## Transfer length and current crowding under a via landing

A metal line ends beneath a via, and the current leaves the line through an interface of finite resistance. The derivation gives the contact resistance and the distribution of current over the landing.

### Premises and conventions

The coordinate $x$ runs along the line in the direction of the current. The landing covers $0\le x\le l$ and the full line width $W$. Its leading edge is at $x=0$, and the line ends at $x=l$.

1. The state is steady. No current leaves the line through its bottom, its side walls or its end face at $x=l$.
2. The bottom of the via is an equipotential, taken as the zero of potential.
3. The line is ohmic and uniform, with resistivity $\rho$, thickness $t$ and sheet resistance $R_s=\rho/t$.
4. The potential $V$ and the longitudinal current density in the line depend on $x$ alone.
5. The interface is ohmic and uniform. The current density from line to via is $J(x)=V(x)/r_c$, where $r_c$ is the specific interface resistance, a resistance times an area.

Let $I(x)$ be the current carried by the line at $x$, and let $I_0=I(0)>0$. The contact resistance is defined as

$$R=\frac{V(0)}{I_0}. \tag{1}$$

It includes the interface and the part of the line beneath the via. It excludes the uncovered line and the body of the via.

### The two balance equations

Charge conservation in the slice between $x$ and $x+dx$ equates the loss of line current to the current through the interface area $W\,dx$:

$$I(x)-I(x+dx)=W J(x)\,dx .$$

Division by $dx$ and premise 5 give

$$\frac{dI}{dx}=-\frac{W}{r_c}\,V. \tag{2}$$

The same slice has longitudinal resistance $\rho\,dx/(Wt)=R_s\,dx/W$. Ohm's law therefore gives

$$\frac{dV}{dx}=-\frac{R_s}{W}\,I. \tag{3}$$

Differentiating (3) and inserting (2) eliminates the current:

$$\frac{d^2V}{dx^2}=\frac{R_s}{r_c}V=\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{r_c}{R_s}}. \tag{4}$$

Since $r_c$ is a resistance times an area and $R_s$ is a resistance, $L_T$ is a length. It is called the transfer length.

### Solution with the end condition

The general solution of (4), written from the end of the line, is

$$V(x)=A\cosh\frac{l-x}{L_T}+B\sinh\frac{l-x}{L_T}.$$

Equation (3) turns this into the current:

$$I(x)=-\frac{W}{R_s}\frac{dV}{dx}=\frac{W}{R_sL_T}\left[A\sinh\frac{l-x}{L_T}+B\cosh\frac{l-x}{L_T}\right].$$

At $x=l$ the bracket equals $B$. Premise 1 requires $I(l)=0$, hence $B=0$. With the abbreviation $\lambda=l/L_T$, the condition $I(0)=I_0$ fixes the other constant:

$$A=\frac{R_sL_T}{W}\frac{I_0}{\sinh\lambda}=\frac{\sqrt{R_sr_c}}{W}\frac{I_0}{\sinh\lambda}.$$

The last step uses $R_sL_T=\sqrt{R_sr_c}$. The potential and current are thus

$$V(x)=\frac{I_0\sqrt{R_sr_c}}{W}\,\frac{\cosh[(l-x)/L_T]}{\sinh\lambda},\qquad
I(x)=I_0\,\frac{\sinh[(l-x)/L_T]}{\sinh\lambda}. \tag{5}$$

Setting $x=0$ in the potential and using definition (1) yields the contact resistance:

$$\boxed{R=\frac{\sqrt{R_sr_c}}{W}\coth\frac{l}{L_T}} \tag{6}$$

### Current crowding

Dividing the potential in (5) by $r_c$, and using $\sqrt{R_sr_c}/r_c=1/L_T$, gives the interface current density:

$$J(x)=\frac{I_0}{WL_T}\,\frac{\cosh[(l-x)/L_T]}{\sinh\lambda}. \tag{7}$$

The hyperbolic cosine increases with its positive argument, so $J$ falls from the leading edge to the end of the line. All of $I_0$ passes through the area $Wl$, and the mean density is $\bar J=I_0/(Wl)$. The ratio of the leading-edge density to the mean is the crowding factor

$$\boxed{C=\frac{J(0)}{\bar J}=\frac{l}{L_T}\coth\frac{l}{L_T}} \tag{8}$$

At the other end, $\cosh 0=1$ and

$$\frac{J(l)}{\bar J}=\frac{\lambda}{\sinh\lambda}. \tag{9}$$

The crowding factor also measures the increase in resistance. Since $V(0)=r_cJ(0)$,

$$R=\frac{r_cJ(0)}{I_0}=C\,\frac{r_c}{Wl}. \tag{10}$$

Here $r_c/(Wl)$ is the resistance that the interface would have if the current crossed it uniformly.

The factor $C$ exceeds 1 for every $\lambda>0$. To see this, consider $\lambda\cosh\lambda-\sinh\lambda$. It vanishes at $\lambda=0$ and has derivative $\lambda\sinh\lambda>0$, so it is positive. Division by $\sinh\lambda$ gives $C-1>0$.

### Short and long landings

For $\lambda\ll1$, the expansion $\coth\lambda=1/\lambda+\lambda/3+O(\lambda^3)$ turns (6) into

$$R=\frac{r_c}{Wl}+\frac{R_sl}{3W}+\frac{\sqrt{R_sr_c}}{W}\,O(\lambda^3). \tag{11}$$

The first term is the uniformly loaded interface. The second is one third of the longitudinal resistance of the covered line. The factor arises because, to leading order, the line current falls linearly as $I_0(1-x/l)$, and

$$\int_0^l(1-x/l)^2dx=\frac l3.$$

For $\lambda\to\infty$, $\coth\lambda\to1$ and

$$R\to\frac{\sqrt{R_sr_c}}{W},\qquad J(x)\to\frac{I_0}{WL_T}e^{-x/L_T}. \tag{12}$$

In this limit a fraction $1-e^{-1}$ of the current crosses within the first transfer length. Because $d(\coth\lambda)/d\lambda=-1/\sinh^2\lambda<0$, a longer landing lowers $R$, but $R$ stays above the limit in (12).

The effect of a more resistive interface follows at fixed $R_s$, $W$ and $l$. Raising $r_c$ lengthens $L_T$ and lowers $\lambda$. The derivative

$$\frac{dC}{d\lambda}=\frac{\tfrac12\sinh2\lambda-\lambda}{\sinh^2\lambda}>0 \tag{13}$$

is positive because $\sinh2\lambda>2\lambda$. Crowding therefore weakens. At the same time, (6) can be written as $R=(R_sl/W)\,\coth\lambda/\lambda$, which decreases with $\lambda$. The resistance therefore rises. An increase of $r_c$ makes the current more uniform and the contact more resistive.

### Energy balance

The dissipated power provides a second route to (6) and divides the resistance between interface and line. With $s=(l-x)/L_T$, the two contributions are

$$P_{\rm int}=\int_0^l Wr_cJ^2dx=\frac{I_0^2\sqrt{R_sr_c}}{W\sinh^2\lambda}\int_0^\lambda\cosh^2s\,ds,$$

$$P_{\rm line}=\int_0^l\frac{R_s}{W}I^2dx=\frac{I_0^2\sqrt{R_sr_c}}{W\sinh^2\lambda}\int_0^\lambda\sinh^2s\,ds.$$

The sum of the integrands is $\cosh2s$, whose integral is $\tfrac12\sinh2\lambda=\sinh\lambda\cosh\lambda$. Thus $P_{\rm int}+P_{\rm line}=I_0^2R$, with $R$ from (6). The share dissipated in the line is

$$\frac{P_{\rm line}}{I_0^2R}=\frac{\tfrac14\sinh2\lambda-\tfrac12\lambda}{\tfrac12\sinh2\lambda}=\frac12-\frac{\lambda}{\sinh2\lambda}. \tag{14}$$

It is below one half for every finite landing and tends to one half for a long one.

### What the thickness premise requires

Premise 4 can be tested by retaining the vertical coordinate $z$, with the insulated bottom at $z=0$ and the interface at $z=t$. The potential $\phi(x,z)$ obeys Laplace's equation. A solution with no current through the bottom or the end face is

$$\phi(x,z)=\phi_0\cosh[\kappa(l-x)]\cos(\kappa z). \tag{15}$$

At the interface, the upward current density in the metal, $-\rho^{-1}\partial\phi/\partial z$, must equal $\phi/r_c$. Inserting (15) gives

$$\kappa t\tan(\kappa t)=\delta,\qquad \delta=\frac{\rho t}{r_c}=\frac{t^2}{L_T^2}. \tag{16}$$

The left side increases from zero to infinity for $0<\kappa t<\pi/2$, so there is one root in this interval. Take the inflow at $x=0$ to have the profile $\cos(\kappa z)$ of this solution, and define the resistance with the potential averaged over the thickness. The average potential is

$$\bar\phi(0)=\phi_0\cosh(\kappa l)\,\frac{\sin\kappa t}{\kappa t},$$

and the inflowing current is

$$I_0=\frac{W}{\rho}\int_0^t\left(-\frac{\partial\phi}{\partial x}\right)_{x=0}dz=\frac{W}{\rho}\,\phi_0\sinh(\kappa l)\sin(\kappa t).$$

Their ratio is

$$R_{\rm 2D}=\frac{R_s}{W\kappa}\coth(\kappa l). \tag{17}$$

This is (6) with $L_T$ replaced by $1/\kappa$. The interface density is proportional to $\cosh[\kappa(l-x)]$, so the crowding factor becomes $\kappa l\coth(\kappa l)$.

For small $\delta$, the expansion $u\tan u=u^2+u^4/3+O(u^6)$ with $u=\kappa t$ gives $u^2=\delta-\delta^2/3+O(\delta^3)$. Hence

$$\frac{R_s}{\kappa^2}=\frac{\rho t}{u^2}=r_c+\frac{\rho t}{3}+O(\rho t\,\delta). \tag{18}$$

To this order, the vertical path through the metal adds $\rho t/3$ to the specific interface resistance. Premise 4 is thus recovered for $\rho t\ll r_c$, or equivalently $t\ll L_T$.

### Numerical illustration: a cobalt line with an oxidised interface

Consider a model of a cobalt line ending under a via of length $l=$ 20 nm. The assumed line parameters are a width of 20 nm, a thickness of 10 nm and a resistivity of 300 Ω nm. The oxidised interface enters through an assumed specific resistance of 3 × 10⁻¹⁰ Ω cm². The line carries a current of 10⁻⁵ A. The results belong to this model.

The sheet resistance is $R_s=\rho/t=$ 30 Ω. Equation (4) gives $L_T=$ 31.6 nm, so the landing is shorter than the transfer length and $\lambda=$ 0.632. The remaining results follow from the equations listed.

| Quantity | Equation | Value |
|---|---|---|
| Uniformly loaded interface, $r_c/(Wl)$ | (10) | 75 Ω |
| Contact resistance, $R$ | (6) | 84.7 Ω |
| Crowding factor, $C$ | (8) | 1.13 |
| Mean current density, $\bar J$ | $I_0/(Wl)$ | 2.50 × 10⁶ A/cm² |
| Leading-edge current density, $J(0)$ | (7) | 2.82 × 10⁶ A/cm² |
| Ratio at the line end, $J(l)/\bar J$ | (9) | 0.936 |
| Share of power dissipated in the line | (14) | 0.112 |

The thickness parameter is $\delta=$ 0.100. Solving (16) gives $1/\kappa=$ 32.1 nm, and (17) gives $R_{\rm 2D}=$ 87.3 Ω. This exceeds the one-dimensional result by 3.0 %. The corresponding crowding factor is 1.13. In this model, the leading edge therefore carries 13.0 % more current density than the mean according to (8), and 12.6 % more when the vertical path through the line is included.

The contact resistance falls steeply for landings shorter than $L_T$ and levels off towards 47.4 Ω for longer ones. The plot shows (6) against the landing length $l$, with the first two terms of (11) and the limit (12), for a line width of 20 nm, $R_s=$ 30 Ω and $r_c=$ 3 × 10⁻¹⁰ Ω cm². The two-term expression stays close to the full result up to about $L_T$, but for long landings it rises while the full result approaches its limit.

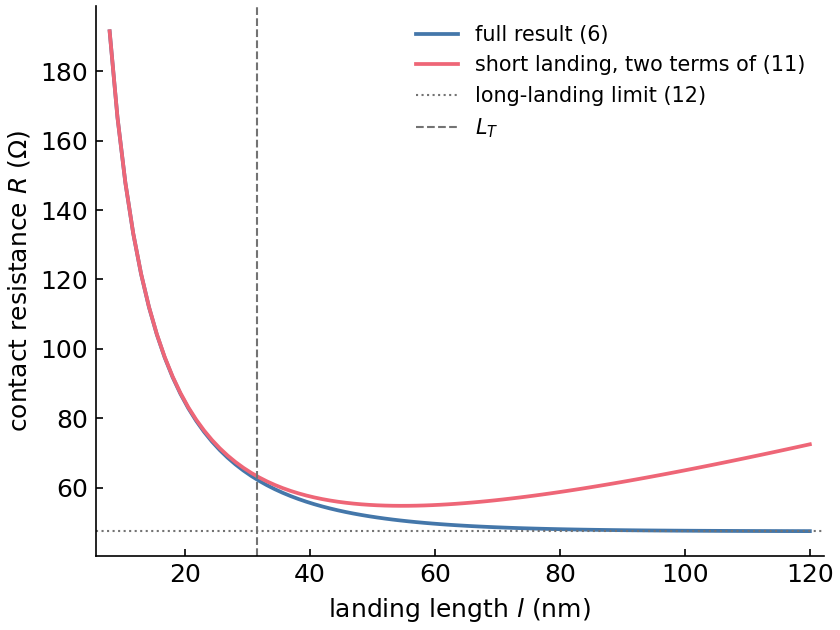

